Dear colleague,

A flat wafer can ride on slurry without touching the pad only up to a definite film thickness, whatever its tilt. I derive that ceiling here, then show how the film falls below it when the tilt is wrong.

**Model and scaling**

The wafer is at rest and the pad moves in the $+x$ direction at speed $U$. Both are rigid, smooth, flat and impermeable. The slurry is Newtonian with constant density and constant viscosity $\mu$. The flow is steady, without slip or inertia, in a gap much thinner than the wafer length $L$. The wafer is much wider than $L$ across the flow, so side leakage is dropped. Pressure $p$ is measured from ambient and vanishes at inlet and outlet. The film carries the whole mean pressure $P>0$.

Let $h_0$ be the outlet gap and $d$ the inlet gap minus the outlet gap:

$$h=h_0+d\,(1-x/L),\qquad \frac{d}{dx}\left(h^3\frac{dp}{dx}\right)=6\mu U\frac{dh}{dx}.$$

Measuring $x$ in $L$, $h$ in $d$ and $p$ in $\mu UL/d^2$ removes every coefficient except the 6. Hence $h_0/d$ depends on one group,

$$\Lambda=\frac{Pd^2}{\mu UL}.$$

**Load and ceiling**

Two integrations with the end conditions give

$$p=\frac{6\mu UL\,(h_0+d-h)(h-h_0)}{d\,(2h_0+d)\,h^2}.$$

With $s=d/h_0$, averaging over $x$ gives

$$\Lambda=G(s)=6\left[\ln(1+s)-\frac{2s}{2+s}\right],\qquad G'(s)=\frac{6s^2}{(1+s)(2+s)^2}.$$

Since $G(0)=0$ and $G$ increases, a diverging gap ($-1<s<0$) gives $P<0$. A parallel gap gives $P=0$. Support therefore needs $s>0$, and $h_0$ is then the minimum film thickness $h_{\min}$. Dividing by $s^2$,

$$h_{\min}^2=\frac{\mu UL}{P}F(s),\qquad F(s)=\frac{G(s)}{s^2}.$$

The slope is $F'=6D/s^3$, where

$$D=\frac{s^3}{(1+s)(2+s)^2}-2\left[\ln(1+s)-\frac{2s}{2+s}\right],$$

$$D'=\frac{s^2(2-s-2s^2)}{(1+s)^2(2+s)^3}.$$

$D$ starts at zero, rises, then falls to $-\infty$. It has one positive root $s_*$, where $F$ is largest. Therefore

$$h_{\min}\le C\left(\frac{\mu UL}{P}\right)^{1/2},\qquad C=\sqrt{F(s_*)}.$$

Numerically, $C$ = 0.4003. Equality holds at an inlet-to-outlet gap ratio $1+s_*$ = 2.189.

**Small and large $\Lambda$**

At fixed $d$, small $\Lambda$ means low $P$ or large $\mu$, $U$ or $L$. At fixed values of those four, it means small $d$. Expanding, $G=s^3/2-3s^4/4+\dots$, and inversion gives

$$h_{\min}\simeq d\left[(2\Lambda)^{-1/3}-\tfrac12\right]\qquad(\Lambda\to0).$$

The correction $-d/2$ means that the mean gap $h_0+d/2$ follows the leading law to this order.

For large $\Lambda$, $G=6(\ln s-2+5/s+\dots)$. With $\epsilon=e^{-2-\Lambda/6}$,

$$h_{\min}\simeq d\,\epsilon\,(1+5\epsilon)\qquad(\Lambda\to\infty).$$

Too much tilt thus thins the film exponentially in $\Lambda$.

The crossover is the optimum, $\Lambda_*=G(s_*)$ = 0.226. For a fixed $d$ it lies at $P_*=\Lambda_*\mu UL/d^2$. The local exponent at fixed $d$ is

$$\alpha=\frac{\partial\ln h_{\min}}{\partial\ln(\mu UL/P)}=\frac{G}{sG'}.$$

It tends to $1/3$ at small $\Lambda$, equals $1/2$ at the crossover because $F'=0$ there, and approaches $\Lambda/6$ at large $\Lambda$.

**Your copper polish**

Take $P$ = 3.5 kPa and $L$ = 300 mm, with assumed $\mu$ = 0.001 Pa s and $U$ = 1 m/s. The copper and porous low-k stack enters as the rigid flat face of the model. The ceiling is 117 µm, reached at $d$ = 139 µm.

| $d$ (µm) | $h_{\min}$ (µm) | Asymptotic form (µm) | $\alpha$ | $P_*$ (kPa) |
|---|---|---|---|---|
| 10 | 70.5 | 70.4 | 0.356 | 679 |
| 139 | 117 | – | 0.500 | 3.50 |
| 1000 | 21.5 | 21.2 | 2.16 | 0.0679 |

Suppose clearing the pad's peaks requires an assumed gap $h_c$ = 50 µm. The bound then forbids hydroplaning above $C^2\mu UL/h_c^2$ = 19.2 kPa. Your pressure is below this, so a full film is possible, but only for tilts satisfying $F(d/h_c)\ge Ph_c^2/(\mu UL)$. That means $d$ between 3.20 and 703 µm.

Which tilts keep the wafer clear of the pad's peaks? The plot shows $h_{\min}$ against $d$ at fixed $P$ = 3.5 kPa, $L$ = 300 mm, $\mu$ = 0.001 Pa s and $U$ = 1 m/s, with the ceiling and $h_c$ as horizontal lines. The film touches the ceiling at a single tilt, thins on either side of it, and stays above $h_c$ only between the two crossings.

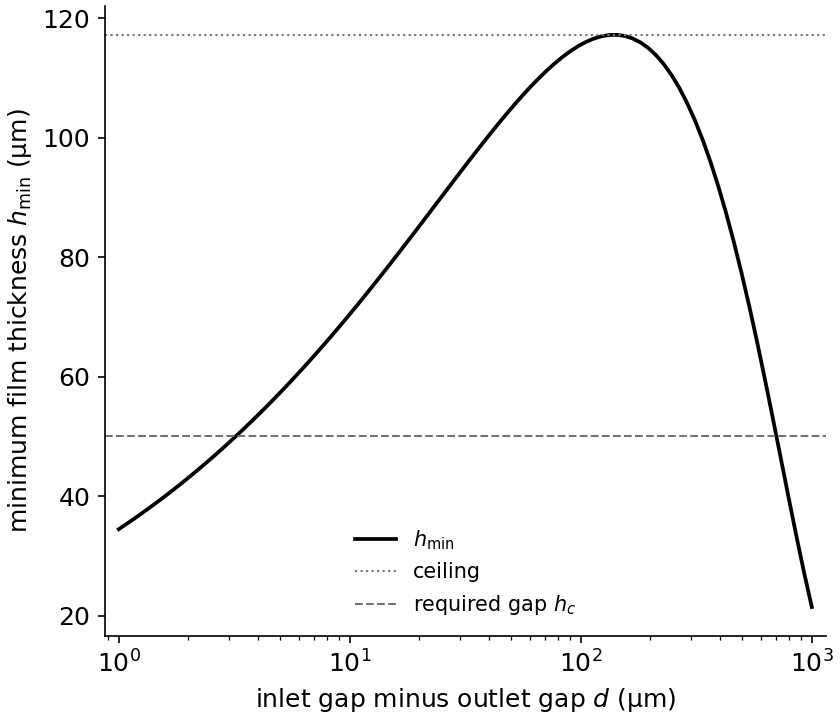

The neglect of inertia can be checked on the ceiling itself. The ratio of the inertial scale $\rho U^2/L$ to the viscous scale $\mu U/h_{\min}^2$ is $C^2\rho U^2/P$. For an assumed density $\rho$ = 1000 kg/m³ it equals 0.0458. It reaches one when the pressure drops to 0.160 kPa, so lowering $P$ at fixed speed eventually leaves the model's premises.